\appendix
\section{Second-order Stark effect of a linear rigid rotor}
\label{app:stark}

\subsection{Model, conventions and result}

A linear rigid rotor is described by the unit vector $\mathbf n$ along its axis, with polar angles $(\theta,\phi)$ measured from the direction $z$ of a static, uniform electric field of strength $F$. The rotor has a fixed moment of inertia $I$ and a permanent dipole moment $\mu\mathbf n$ of fixed magnitude. It is taken to have no spin, no angular momentum about its own axis and no electronic polarizability. With the angular momentum written as $\hbar\hat{\mathbf J}$ and the rotational constant $B=\hbar^2/2I$ defined as an energy, the Hamiltonian is
\begin{equation}
H=B\,\hat{\mathbf J}^2-\mu F\cos\theta .
\label{eq:H}
\end{equation}
At $F=0$ the levels are $BJ(J+1)$ with $J=0,1,2,\dots$, and each contains $2J+1$ states, labelled by the eigenvalues $M=-J,\dots,J$ of $\hat J_z$. For an eigenvalue $E$ of $H$ we use the reduced quantities
\begin{equation}
\varepsilon=\frac{E}{B},\qquad \lambda=\frac{\mu F}{B},\qquad x=\cos\theta,\qquad p=1-x^2 .
\label{eq:reduced}
\end{equation}

Since $H$ commutes with $\hat J_z$, the number $M$ is conserved at every field, and the eigenfunctions can be written as $\psi(x)\,e^{iM\phi}/\sqrt{2\pi}$. The Schr\"odinger equation becomes
\begin{equation}
(\mathcal H_0-\lambda x)\,\psi=\varepsilon\,\psi,\qquad
\mathcal H_0=-\frac{d}{dx}\,p\,\frac{d}{dx}+\frac{M^2}{p},
\label{eq:ode}
\end{equation}
on the interval $-1\le x\le 1$. The end points are regular singular points with exponents $\pm|M|/2$, the second solution being logarithmic for $M=0$. The requirement that the wave function be smooth on the sphere selects
\begin{equation}
\psi=p^{|M|/2}\,w(x),
\label{eq:regular}
\end{equation}
where $w$ is smooth on the closed interval. For real $\lambda$ we choose $\psi$ real with $\int_{-1}^{1}\psi^2\,dx=1$, and we write $\langle g\rangle=\int_{-1}^{1}g\,\psi^2\,dx$.

In a block of fixed $M$ the field-free levels have $J=|M|,|M|+1,\dots$ and are nondegenerate. In units of $B$, the level $J$ lies $2(J+1)$ below its upper neighbour and, if $J>|M|$, lies $2J$ above its lower one. Half the distance to the nearest other level of the block is therefore
\begin{equation}
r=\begin{cases} J, & J>|M|,\\ J+1, & J=|M|. \end{cases}
\label{eq:radius}
\end{equation}
Because $|x|\le 1$, the perturbation is a bounded operator of norm $|\lambda|$. By the Rellich--Kato theorem for an isolated simple eigenvalue of a self-adjoint operator under a bounded perturbation, the eigenvalue and its projector are analytic in $\lambda$ for $|\lambda|<r$. In the field, $J$ labels the branch that starts from $J(J+1)$.

The reflection $x\to-x$ leaves $\mathcal H_0$ unchanged and reverses the sign of the perturbation. Along each branch, $\varepsilon$ is consequently even in $\lambda$, and $\langle x^n\rangle$ is even or odd in $\lambda$ according as $n$ is even or odd. The expansion of the energy has the form
\begin{equation}
\varepsilon=\varepsilon_0+\varepsilon_2\lambda^2+\varepsilon_4\lambda^4+\cdots,\qquad \varepsilon_0=J(J+1),
\label{eq:series}
\end{equation}
and the second-order shift is $E^{(2)}_{JM}=B\varepsilon_2\lambda^2$. The two derivations below each establish
\begin{equation}
E^{(2)}_{JM}=\frac{(\mu F)^2}{2B}\,\frac{J(J+1)-3M^2}{J(J+1)(2J-1)(2J+3)}\qquad (J>0),
\label{eq:result}
\end{equation}
\begin{equation}
E^{(2)}_{00}=-\frac{(\mu F)^2}{6B},
\label{eq:ground}
\end{equation}
and the sum rule
\begin{equation}
\sum_{M=-J}^{J}E^{(2)}_{JM}=0\qquad (J>0).
\label{eq:sumrule}
\end{equation}

\subsection{First derivation: sum over field-free states}

\paragraph{Perturbation equations.}
Fix $M$ and put $m=|M|$. The normalized eigenfunctions of $\mathcal H_0$ are
\begin{equation}
u_J(x)=N_J\,P_J^m(x),\qquad N_J^2=\frac{2J+1}{2}\,\frac{(J-m)!}{(J+m)!},
\label{eq:basis}
\end{equation}
where $P_J^m$ is the associated Legendre function and $N_J>0$. The functions with $J\ge m$ form a complete orthonormal set on the interval. Rescale the perturbed eigenfunction so that its overlap with $u_J$ is unity, and expand it as $u_J+\lambda\chi_1+\lambda^2\chi_2+\cdots$, with each $\chi_n$ orthogonal to $u_J$. The terms of first and second order in Eq.~\eqref{eq:ode} are
\begin{equation}
(\mathcal H_0-\varepsilon_0)\,\chi_1=x\,u_J,\qquad
(\mathcal H_0-\varepsilon_0)\,\chi_2=x\,\chi_1+\varepsilon_2\,u_J .
\label{eq:orders}
\end{equation}
Write $x_{KJ}=\int_{-1}^{1}u_K\,x\,u_J\,dx$. Projecting the first equation on $u_K$ with $K\ne J$ gives the coefficient of $u_K$ in $\chi_1$ as $x_{KJ}/[K(K+1)-J(J+1)]$. Projecting the second on $u_J$ removes its left side and gives $\varepsilon_2=-\int_{-1}^{1}u_J\,x\,\chi_1\,dx$. Together these yield the Rayleigh--Schr\"odinger sum
\begin{equation}
\varepsilon_2=\sum_{K\ne J}\frac{x_{KJ}^2}{J(J+1)-K(K+1)} .
\label{eq:RS}
\end{equation}

\paragraph{Matrix elements.}
The associated Legendre functions obey the recurrence
\begin{equation}
(2J+1)\,x\,P_J^m=(J-m+1)\,P_{J+1}^m+(J+m)\,P_{J-1}^m ,
\label{eq:recurrence}
\end{equation}
with $P_{m-1}^m=0$. By orthogonality, $x_{KJ}$ vanishes unless $K=J\pm1$. The upward element follows from Eqs.~\eqref{eq:basis} and \eqref{eq:recurrence}:
\begin{equation}
x_{J+1,J}^2=\left(\frac{J-m+1}{2J+1}\right)^{2}\frac{N_J^2}{N_{J+1}^2}
=\left(\frac{J-m+1}{2J+1}\right)^{2}\frac{(2J+1)(J+m+1)}{(2J+3)(J-m+1)} .
\label{eq:upward}
\end{equation}
The downward element is obtained by replacing $J$ with $J-1$, since the matrix of $x$ is symmetric. Hence
\begin{equation}
x\,u_J=a_{J+1}\,u_{J+1}+a_J\,u_{J-1},\qquad
a_J^2=\frac{J^2-M^2}{(2J-1)(2J+1)},
\label{eq:aJ}
\end{equation}
with $a_J\ge0$. The coefficient $a_J$ vanishes at $J=m$, where the block has no lower state, so this case needs no separate formula when $J>0$.

\paragraph{Levels with $J>0$.}
The denominator in Eq.~\eqref{eq:RS} is $2J$ for $K=J-1$ and $-2(J+1)$ for $K=J+1$. The first-order function and the second-order energy are then
\begin{equation}
\chi_1=\frac{a_{J+1}}{2(J+1)}\,u_{J+1}-\frac{a_J}{2J}\,u_{J-1},\qquad
\varepsilon_2=\frac{a_J^2}{2J}-\frac{a_{J+1}^2}{2(J+1)} .
\label{eq:twoterms}
\end{equation}
The coupling to the lower neighbour raises the level, and the coupling to the upper neighbour lowers it. Inserting Eq.~\eqref{eq:aJ} and bringing the two terms to a common denominator gives
\begin{equation}
2\varepsilon_2=\frac{(J^2-M^2)(J+1)(2J+3)-[(J+1)^2-M^2]\,J(2J-1)}{J(J+1)(2J-1)(2J+1)(2J+3)} .
\label{eq:common}
\end{equation}
The part of the numerator that is independent of $M$ is
\begin{equation}
J(J+1)\,[J(2J+3)-(J+1)(2J-1)]=J(J+1)(2J+1),
\end{equation}
and the part proportional to $M^2$ is
\begin{equation}
-M^2\,[(J+1)(2J+3)-J(2J-1)]=-3M^2\,(2J+1).
\end{equation}
The factor $2J+1$ cancels against the denominator, leaving
\begin{equation}
\varepsilon_2=\frac{J(J+1)-3M^2}{2J(J+1)(2J-1)(2J+3)} .
\label{eq:eps2}
\end{equation}
Multiplication by $B\lambda^2=(\mu F)^2/B$ gives Eq.~\eqref{eq:result}.

\paragraph{The level $J=0$.}
For $J=M=0$ the sum \eqref{eq:RS} has the single term $K=1$, with $a_1^2=1/3$ and denominator $-2$. Thus $\varepsilon_2=-1/6$, which is Eq.~\eqref{eq:ground}.

\paragraph{Sum over $M$.}
With $\sum_{M=-J}^{J}M^2=J(J+1)(2J+1)/3$, the squared matrix elements of Eq.~\eqref{eq:aJ} add up to
\begin{equation}
\sum_{M=-J}^{J}a_J^2=\frac{J}{3},\qquad \sum_{M=-J}^{J}a_{J+1}^2=\frac{J+1}{3} .
\label{eq:strengths}
\end{equation}
Each total is one sixth of the corresponding level spacing. For $J>0$ the two terms of $\varepsilon_2$ in Eq.~\eqref{eq:twoterms} therefore sum to $+1/6$ and $-1/6$, which proves Eq.~\eqref{eq:sumrule}. For $J=0$ the positive term is absent, and the remaining $-1/6$ is the shift of the ground state.

\subsection{Second derivation: hypervirial relations for the density}

This route derives linear relations among the moments
\begin{equation}
s_n=\langle x^n\rangle
\end{equation}
of a single eigenstate in the field. The Hellmann--Feynman theorem then ties the first moment to the energy and closes the system order by order.

\paragraph{Equation for the density.}
Introduce the operator $D=p\,d/dx$, which obeys the product rule. Multiplied by $p$, Eq.~\eqref{eq:ode} reads
\begin{equation}
D^2\psi+Q\,\psi=0,\qquad Q(x)=(1-x^2)(\varepsilon+\lambda x)-M^2 .
\label{eq:Q}
\end{equation}
The density $\rho=\psi^2$ has $D\rho=2\psi\,D\psi$ and, by Eq.~\eqref{eq:Q}, $D^2\rho=2(D\psi)^2-2Q\rho$. A third application of $D$, with $D[(D\psi)^2]=-2Q\psi\,D\psi=-Q\,D\rho$, eliminates $\psi$ and leaves the linear equation
\begin{equation}
D^3\rho+4Q\,D\rho+2(DQ)\,\rho=0 .
\label{eq:density}
\end{equation}

\paragraph{Relations among the moments.}
For a polynomial $f(x)$ define
\begin{equation}
W=f\,D^2\rho-(Df)(D\rho)+(D^2f)\,\rho+4Qf\rho .
\label{eq:W}
\end{equation}
When $D$ is applied to $W$, the terms $(Df)(D^2\rho)$ and $(D^2f)(D\rho)$ cancel in pairs, and the rest can be grouped as
\begin{equation}
\begin{split}
DW={}&f\,\bigl[D^3\rho+4Q\,D\rho+2(DQ)\rho\bigr]\\
&+\rho\,\bigl[D^3f+4Q\,Df+2(DQ)f\bigr].
\end{split}
\label{eq:DW}
\end{equation}
The first bracket vanishes by Eq.~\eqref{eq:density}. Dividing by $p$ and integrating over the interval turns the left side into $W(1)-W(-1)$.

Both boundary values are zero. By Eq.~\eqref{eq:regular}, $\rho=p^{|M|}w^2$ is smooth on the closed interval, and $D$ applied to a smooth function produces a factor $p$, so the first three terms of $W$ vanish at $x=\pm1$. In the fourth term $Q(\pm1)=-M^2$, which is zero for $M=0$, while $\rho(\pm1)=0$ for $M\ne0$. With primes denoting $d/dx$, we obtain the hypervirial relation
\begin{equation}
\bigl\langle G_f\bigr\rangle=0,\qquad G_f=\bigl(p\,(pf')'\bigr)'+4Qf'+2Q'f ,
\label{eq:hyper}
\end{equation}
valid for each eigenstate at every real $\lambda$.

Since $Q'=\lambda-2\varepsilon x-3\lambda x^2$, the choices $f=1$, $x$ and $x^2$ give
\begin{equation}
\begin{split}
G_1&=2\lambda-4\varepsilon x-6\lambda x^2,\\
G_x&=4(\varepsilon-M^2)-2+6\lambda x+(6-8\varepsilon)x^2-10\lambda x^3,\\
G_{x^2}&=8(\varepsilon-M^2-2)x+10\lambda x^2+12(2-\varepsilon)x^3-14\lambda x^4 .
\end{split}
\label{eq:G}
\end{equation}
Setting the three averages to zero yields
\begin{equation}
2\varepsilon\,s_1=\lambda\,(1-3s_2),
\label{eq:m1}
\end{equation}
\begin{equation}
(4\varepsilon-3)\,s_2=2(\varepsilon-M^2)-1+\lambda\,(3s_1-5s_3),
\label{eq:m2}
\end{equation}
\begin{equation}
4(\varepsilon-M^2-2)\,s_1+6(2-\varepsilon)\,s_3=-\lambda\,(5s_2-7s_4).
\label{eq:m3}
\end{equation}

\paragraph{Link to the energy.}
Differentiate $\varepsilon=\int_{-1}^{1}\psi\,(\mathcal H_0-\lambda x)\,\psi\,dx$ with respect to $\lambda$. The terms containing $\partial\psi/\partial\lambda$ add up to $\varepsilon$ times the derivative of the norm, which is zero, and what remains is the Hellmann--Feynman relation
\begin{equation}
\frac{d\varepsilon}{d\lambda}=-s_1 .
\label{eq:HF}
\end{equation}
Let $s_{nk}$ be the coefficient of $\lambda^k$ in $s_n$. By the reflection symmetry the expansions begin as
\begin{equation}
\begin{aligned}
s_1&=s_{11}\lambda+\cdots, & s_2&=s_{20}+s_{22}\lambda^2+\cdots,\\
s_3&=s_{31}\lambda+\cdots, & s_4&=s_{40}+\cdots,
\end{aligned}
\label{eq:momentseries}
\end{equation}
and Eqs.~\eqref{eq:series} and \eqref{eq:HF} give $s_{11}=-2\varepsilon_2$.

\paragraph{Levels with $J>0$.}
The terms of order $\lambda$ in Eq.~\eqref{eq:m1} give $2\varepsilon_0s_{11}=1-3s_{20}$. For $\varepsilon_0\ne0$ this becomes
\begin{equation}
\varepsilon_2=\frac{3s_{20}-1}{4J(J+1)} .
\label{eq:alignment}
\end{equation}
The shift is thus fixed by the field-free average of $\cos^2\theta$: a state with $s_{20}>1/3$ rises, and a state with $s_{20}<1/3$ falls. That average follows from Eq.~\eqref{eq:m2} at $\lambda=0$. The factor $4\varepsilon_0-3=(2J-1)(2J+3)$ is nonzero for integer $J$, so
\begin{equation}
s_{20}=\frac{2J(J+1)-2M^2-1}{(2J-1)(2J+3)},\qquad
3s_{20}-1=\frac{2\,[J(J+1)-3M^2]}{(2J-1)(2J+3)} .
\label{eq:s20}
\end{equation}
Substitution in Eq.~\eqref{eq:alignment} and multiplication by $(\mu F)^2/B$ give Eq.~\eqref{eq:result}.

\paragraph{The level $J=0$.}
Here $\varepsilon_0=M=0$, and the field-free density is the constant $\rho=1/2$, so that $s_{20}=1/3$ and $s_{40}=1/5$. Both sides of Eq.~\eqref{eq:m1} then vanish at order $\lambda$, and $\varepsilon_2$ has to be found from higher orders. Order $\lambda^3$ of Eq.~\eqref{eq:m1} gives $2\varepsilon_2s_{11}=-3s_{22}$, and order $\lambda$ of Eq.~\eqref{eq:m3} gives $-8s_{11}+12s_{31}=-5/3+7/5$. With $s_{11}=-2\varepsilon_2$ these become
\begin{equation}
s_{22}=\frac43\,\varepsilon_2^2,\qquad s_{31}=-\frac43\,\varepsilon_2-\frac1{45} .
\label{eq:s22}
\end{equation}
Order $\lambda^2$ of Eq.~\eqref{eq:m2} supplies the remaining condition,
\begin{equation}
\frac43\,\varepsilon_2-3s_{22}=2\varepsilon_2+3s_{11}-5s_{31} .
\label{eq:closure}
\end{equation}
Eliminating the three moment coefficients leaves
\begin{equation}
4\varepsilon_2^2+\frac43\,\varepsilon_2+\frac19=\left(2\varepsilon_2+\frac13\right)^{2}=0 .
\label{eq:square}
\end{equation}
The root is double, so $\varepsilon_2=-1/6$ is determined without a choice of branch, and Eq.~\eqref{eq:ground} follows.

\paragraph{Sum over $M$.}
The $2J+1$ field-free states of a level span a space that is invariant under rotations. The traces of $n_x^2$, $n_y^2$ and $n_z^2$ over this space are therefore equal, and they add up to $2J+1$ because $\mathbf n$ is a unit vector. Since $n_z=\cos\theta$, it follows that
\begin{equation}
\sum_{M=-J}^{J}s_{20}=\frac{2J+1}{3} .
\label{eq:isotropy}
\end{equation}
The numerator of Eq.~\eqref{eq:alignment} thus sums to zero, while its denominator is independent of $M$. This proves Eq.~\eqref{eq:sumrule}.

\subsection{What each route assumes}

\paragraph{Shared premises.}
Both routes start from the Hamiltonian \eqref{eq:H}, with $B$ and $\mu$ independent of the rotational state and of the field. Both use the field-free spectrum $J(J+1)$, the regularity condition \eqref{eq:regular}, the reflection symmetry and the analyticity of the branch for $|\lambda|<r$. Both also rest on the conservation of $M$, which splits each degenerate level among separate blocks and makes the eigenvalue simple in each of them.

\paragraph{The sum over states.}
The first route assumes that the functions $u_J$ are complete in their block, so that $\chi_1$ can be expanded in them. It takes the normalization \eqref{eq:basis} and the recurrence \eqref{eq:recurrence} as known, and it uses the energies of the neighbouring levels. The sum reduces to at most two terms because the perturbation is linear in $\cos\theta$. The denominators are nonzero because states of equal $J$ and different $M$ are not coupled. Besides the energy, this route delivers the first-order wave function in Eq.~\eqref{eq:twoterms}.

\paragraph{The hypervirial relations.}
The second route assumes a real, normalized eigenfunction that is differentiable in $\lambda$, with boundary conditions independent of $\lambda$; these are the conditions used for Eq.~\eqref{eq:HF}. It needs the boundary values of $W$ to vanish, which was shown from Eq.~\eqref{eq:regular}. Each relation involves finitely many moments because $Q$ is a polynomial. For $J>0$ the calculation divides by $\varepsilon_0$ and by $4\varepsilon_0-3$, and for $J=0$ it uses the constancy of the field-free density. It requires no expansion in a basis, no off-diagonal matrix element and no energy denominator between levels. Besides the energy, it delivers Eqs.~\eqref{eq:m1}--\eqref{eq:m3}, which hold at any field strength.

The two sets of intermediate results can be checked against each other. Taking the squared norm of $x\,u_J$ in Eq.~\eqref{eq:aJ} gives $s_{20}=a_J^2+a_{J+1}^2$, and this sum reduces to the expression in Eq.~\eqref{eq:s20}, which was found without Legendre functions.

\paragraph{Range of the second-order formula.}
The shared premises also bound the terms omitted from Eq.~\eqref{eq:series}. Let $\lambda$ be complex, and let $\zeta$ lie farther than $|\lambda|$ from every eigenvalue of $\mathcal H_0$ in the block. The resolvent of the self-adjoint operator $\mathcal H_0$ at $\zeta$ then has norm below $1/|\lambda|$, so the Neumann series for the perturbed resolvent converges and $\zeta$ is not a perturbed eigenvalue. The perturbed eigenvalues therefore lie in discs of radius $|\lambda|$ about the field-free ones. For $|\lambda|<r$ the disc about $\varepsilon_0$ is disjoint from the others, and continuity gives $|\varepsilon-\varepsilon_0|\le|\lambda|$.

Cauchy's inequality, applied on circles whose radius tends to $r$, now yields $|\varepsilon_n|\le r^{1-n}$. Summing the geometric series over even $n\ge4$ bounds the remainder $R_{JM}=E-BJ(J+1)-E^{(2)}_{JM}$:
\begin{equation}
|R_{JM}|\le \frac{B\,\lambda^4}{r\,(r^2-\lambda^2)}\qquad (|\lambda|<r).
\label{eq:bound}
\end{equation}
For a state with $J(J+1)=3M^2$, such as $J=3$, $M=\pm2$, the second-order shift vanishes, and Eq.~\eqref{eq:bound} bounds the whole shift.

\subsection{The $J=1$ level of a model molecule}

For $J=1$, Eq.~\eqref{eq:result} gives
\begin{equation}
E^{(2)}_{10}=\frac{(\mu F)^2}{10B},\qquad E^{(2)}_{1,\pm1}=-\frac{(\mu F)^2}{20B} .
\label{eq:J1}
\end{equation}
The single state $M=0$ rises twice as far as the pair $M=\pm1$ falls, as Eq.~\eqref{eq:sumrule} requires, and the splitting is $3(\mu F)^2/20B$.

Consider a model polar diatomic molecule of an etch gas, of the hydrogen-halide kind, with an assumed dipole moment $\mu=1$~D and an assumed rotational constant $B/hc=10$~cm$^{-1}$, where $h$ is Planck's constant and $c$ the speed of light. The numbers that follow are those of this model. In a field $F=10$~kV/cm one has $\mu F/h=5.03$~GHz and $B/h=299.8$~GHz, so that $\lambda=0.0168$. This is below both $r=1$, which applies to $M=0$, and $r=2$, which applies to $M=\pm1$.

Table~\ref{tab:stark} lists the shifts, the bounds \eqref{eq:bound}, and the remainders found by diagonalizing $\mathcal H_0-\lambda x$ in the 12 lowest states of each block, with the matrix elements \eqref{eq:aJ}.

\begin{table}[h]
\centering
\caption{Stark shifts of the $J=1$ level of the model rotor at $F=10$~kV/cm.}
\label{tab:stark}
\begin{tabular}{ccccc}
\hline
$M$ & $r$ & $E^{(2)}_{1M}/h$ (MHz) & $R_{1M}/h$ (Hz) & bound on $|R_{1M}|/h$ (kHz)\\
\hline
$0$ & $1$ & $8.45$ & $-249$ & $23.8$\\
$\pm1$ & $2$ & $-4.23$ & $8.09$ & $2.98$\\
\hline
\end{tabular}
\end{table}

The second-order splitting is $12.7$~MHz. Both remainders lie within their bounds, which amount to $0.28$\% of the second-order shift for $M=0$ and $0.070$\% of its magnitude for $M=\pm1$. By Eq.~\eqref{eq:HF}, the mean dipole moment along the field is $\mu s_1=-2\varepsilon_2\lambda\mu$ to first order in $\lambda$. It equals $-\lambda\mu/5$, or $-0.336$\% of $\mu$, for $M=0$, and $+\lambda\mu/10$, or $0.168$\% of $\mu$, for $M=\pm1$. The state that rises in energy is thus polarized against the field, and the two states that fall are polarized along it.

The rising $M=0$ branch leaves its second-order parabola much sooner than the falling $M=\pm1$ branch, as the figure shows by following the shifts $\varepsilon-2$ from the diagonalization and from Eq.~\eqref{eq:J1} to stronger fields, with the limits $\lambda=r$ of the bound \eqref{eq:bound} marked. At $\lambda=1$ the second-order formula overestimates the magnitude of the shift by 10\% for $M=0$, but by only 0.67\% for $M=\pm1$. The model molecule, at $\lambda=0.0168$, lies at the far left, where each branch is indistinguishable from its parabola.

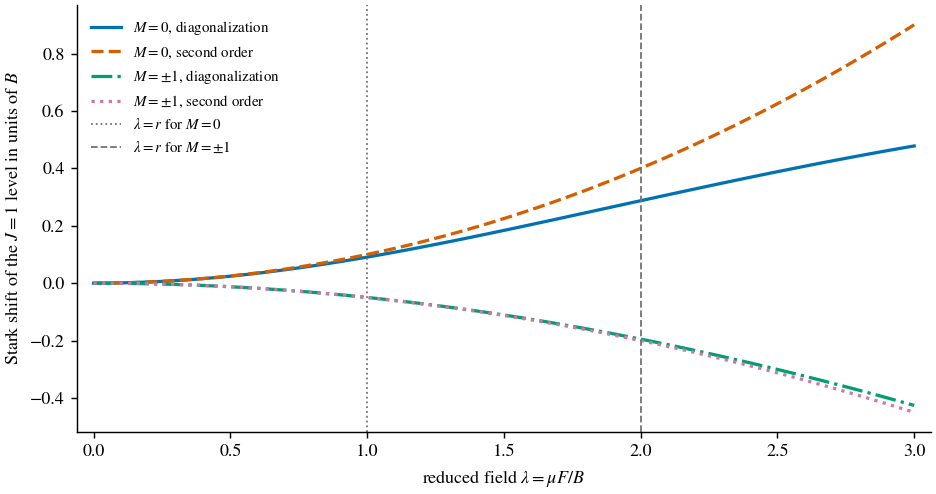

